## Which transverse operator was used? An inverse problem for Fe²¹⁺

A calculation on boron-like Fe²¹⁺, configuration $1s^22s^22p$, lists the first-order energy that the static transverse interaction between the $2p$ electron and the $1s^2$ shell adds to each fine-structure level. The values are made for this exercise and rounded to steps of 0.01 eV.

| Level | Contribution |
|---|---|
| $2p_{1/2}$ | $x=$ 1.10 eV |
| $2p_{3/2}$ | $y=$ 0.51 eV |

The listing does not say whether the gauge term was included. Infer its weight $h$ and the effective charge $\zeta$ of the orbitals, with their errors.

### The operator

Atomic units with Gaussian potentials are used, so $c=1/\alpha$. An electron couples to the transverse vector potential through $\boldsymbol\alpha\cdot\mathbf A$. A mode of frequency $\omega_k=ck$ in volume $V$ has amplitude $\sqrt{2\pi c^2/(V\omega_k)}$. In static exchange both time orderings have the denominator $-\omega_k$, and their sum gives

$$B=-\alpha_{1i}\alpha_{2j}\int\!\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\left(\delta_{ij}-\hat k_i\hat k_j\right)e^{i\mathbf k\cdot\mathbf r_{12}} .$$

The transform of $4\pi/k^2$ is $1/r$. That of $4\pi/k^4$ is $-r/2$ up to a constant, because $\nabla^2(-r/2)=-1/r$. Hence $4\pi k_ik_j/k^4$ becomes $\tfrac12\partial_i\partial_j r=(\delta_{ij}-n_in_j)/2r$, with $\mathbf n=\mathbf r_{12}/r_{12}$, and

$$B=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)}{2r_{12}}
=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}}-\frac12(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)\,r_{12}.$$

The derivatives act on $r_{12}$ alone. The first term is the Gaunt term, the second the gauge term. With $c\boldsymbol\alpha$ replaced by the velocity $\mathbf v$, $B$ is the velocity-dependent term of Darwin's Hamiltonian for equal charges.

Let $B_h$ be the Gaunt term plus $h$ times the gauge term. Its kernel is $-(4\pi/k^2)(\delta_{ij}-h\hat k_i\hat k_j)$, so $h=0$ is Gaunt and $h=1$ is Breit.

### Reduction to currents

The model takes $1s$ and $2p$ as hydrogenic functions of one potential $-\zeta/r$ and keeps the leading order in $1/c$. The lower spinor component is then $\boldsymbol\sigma\cdot\mathbf p/2c$ acting on the upper one, and $c\boldsymbol\alpha e^{i\mathbf k\cdot\mathbf r}$ becomes

$$\mathbf J(\mathbf k)=\tfrac12\{\mathbf p,e^{i\mathbf k\cdot\mathbf r}\}+\tfrac i2(\boldsymbol\sigma\times\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}.$$

The total current of the filled $1s^2$ shell vanishes: its spin part is traceless, and its orbital part vanishes for a real, stationary $s$ function. The direct energy is therefore zero. Exchange carries a minus sign, which cancels that of the kernel:

$$E_j=\frac1{c^2}\int\!\frac{d^3k}{(2\pi)^3}\frac{4\pi}{k^2}\sum_{b\in1s^2}\left[|\mathbf J_{ba}|^2-h|\hat{\mathbf k}\cdot\mathbf J_{ba}|^2\right],\qquad a=2p_j .$$

For Cartesian functions $2p_q$ and $D=k^2+9\zeta^2/4$, the density element is

$$\langle1s|e^{i\mathbf k\cdot\mathbf r}|2p_q\rangle=ik_qS,\qquad S=\frac{6\sqrt2\,\zeta^5}{D^3}.$$

In the transverse orbital current, $\mathbf p$ may act on $1s$, whose gradient is $-\zeta\mathbf r/r$ times the function. This gives

$$-iT(\delta_{iq}-\hat k_i\hat k_q),\qquad T=\frac{\sqrt2\,\zeta^5}{D^2}.$$

The spin current has no component along $\mathbf k$. The commutator of the one-electron Hamiltonian with $e^{i\mathbf k\cdot\mathbf r}$ gives the longitudinal current $-i\omega S\hat k_q$, where $\omega=3\zeta^2/8$ is the $1s$–$2p$ energy difference.

Averaging over the directions of $\mathbf k$ and summing over the $1s$ spins yields

$$\overline{|\mathbf J_\perp|^2}=\tfrac23T^2+\tfrac16S^2k^4-\tfrac13TSk^2s_j,\qquad
\overline{|J_\parallel|^2}=\tfrac13\omega^2S^2,$$

where $s_j=\langle\boldsymbol\sigma\cdot\boldsymbol\ell\rangle$ equals $1$ for $j=3/2$ and $-2$ for $j=1/2$.

The measure reduces to $(2/\pi)\,dk$. With $k=\zeta q$ and $d=q^2+9/4$, the energy in hartree is

$$E_j=\alpha^2\zeta^3\left[A_c+A_s+(1-h)A_\ell-A_xs_j\right],$$

$$A_c=\frac2\pi\int_0^\infty\frac{4\,dq}{3d^4}=\frac{160}{3^8},\qquad
A_s=\frac2\pi\int_0^\infty\frac{12q^4\,dq}{d^6}=\frac2{3^5},$$

$$A_\ell=\frac2\pi\int_0^\infty\frac{27\,dq}{8d^6}=\frac7{3^6},\qquad
A_x=\frac2\pi\int_0^\infty\frac{4q^2\,dq}{d^5}=\frac{20}{3^7}.$$

The gauge term shifts both levels equally. At this order its contribution to the fine-structure interval is zero, and the transverse part of the interval depends on $\zeta$ but not on $h$.

### Inversion

Form the difference $F=x-y$ and the weighted mean $M=(x+2y)/3$. The weights are those of the level degeneracies, for which $s_j$ averages to zero. With $E_h$ the hartree,

$$F=3A_x\alpha^2\zeta^3E_h,\qquad M=\left[A_c+A_s+(1-h)A_\ell\right]\alpha^2\zeta^3E_h .$$

The first equation gives $\zeta$. The ratio of the two gives $h$ without $\zeta$:

$$\zeta=\left(\frac{F}{3A_x\alpha^2E_h}\right)^{1/3},\qquad
h=1+\frac{A_c+A_s}{A_\ell}-\frac{20}{7}\,\frac MF .$$

The data give $F=$ 0.59 eV and $M=$ 0.707 eV, hence $\zeta=$ 24.57 and $h=$ 0.975.

Solving the two level equations for $\zeta$ and $h$ amounts to intersecting two curves, each of which shows the weight $h$ that one reading requires at a given $\zeta$, with $x=$ 1.10 eV and $y=$ 0.51 eV held fixed. The curves cross close to the Breit line $h=1$, whereas on the Gaunt line $h=0$ the two readings would require different effective charges.

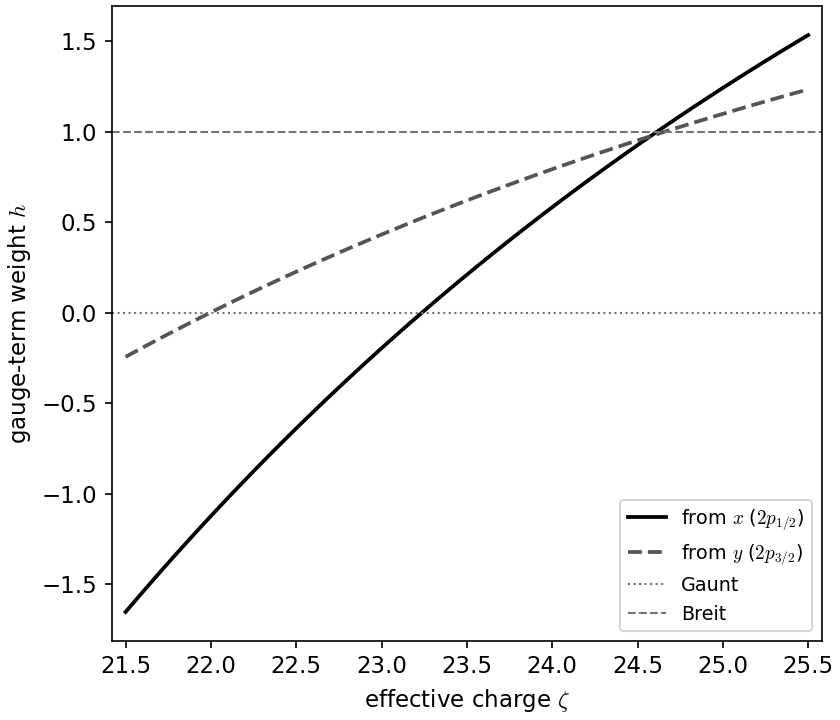

### Errors

Differentiation gives

$$\frac{\partial h}{\partial x}=\frac{20}{7}\frac y{F^2},\qquad
\frac{\partial h}{\partial y}=-\frac{20}{7}\frac x{F^2},\qquad
\frac{\partial\zeta}{\partial x}=-\frac{\partial\zeta}{\partial y}=\frac{\zeta}{3F}.$$

Take the rounding errors as independent and uniform over one step $\Delta$. Their standard deviation is then $\sigma=\Delta/\sqrt{12}$, or 0.0029 eV, and to first order

$$\sigma_h=\frac{20}{7}\frac{\sigma\sqrt{x^2+y^2}}{F^2},\qquad
\sigma_\zeta=\frac{\sqrt2\,\zeta\sigma}{3F},\qquad
\operatorname{corr}(h,\zeta)=\frac{x+y}{\sqrt{2(x^2+y^2)}} .$$

The results are $\sigma_h=$ 0.029, $\sigma_\zeta=$ 0.06 and a correlation of 0.94.

Strict bounds on $h$ within the model follow without a distribution. Throughout the rounding rectangle $h$ rises with $x$ and falls with $y$, so its extremes lie at two opposite corners:

$$h_{\min}=h\!\left(x-\tfrac\Delta2,\;y+\tfrac\Delta2\right),\qquad h_{\max}=h\!\left(x+\tfrac\Delta2,\;y-\tfrac\Delta2\right).$$

They are 0.907 and 1.040. The interval contains $h=1$ and excludes $h=0$. Of the two candidate operators, the data admit the Breit operator and reject the Gaunt term alone.

With $h=1$ fixed, both readings determine $\zeta$. Put $b_j=A_c+A_s-A_xs_j$ and $C=\alpha^2\zeta^3E_h$, so that the model is $E_j=Cb_j$. Least squares with equal weights gives

$$C=\frac{b_{1/2}x+b_{3/2}y}{b_{1/2}^2+b_{3/2}^2},\qquad
\sigma_\zeta=\frac{\zeta}{3C}\,\frac{\sigma}{\sqrt{b_{1/2}^2+b_{3/2}^2}} .$$

The result is $\zeta=$ 24.62 with standard deviation 0.02. This is smaller than before, because the mean shift now also constrains $\zeta$.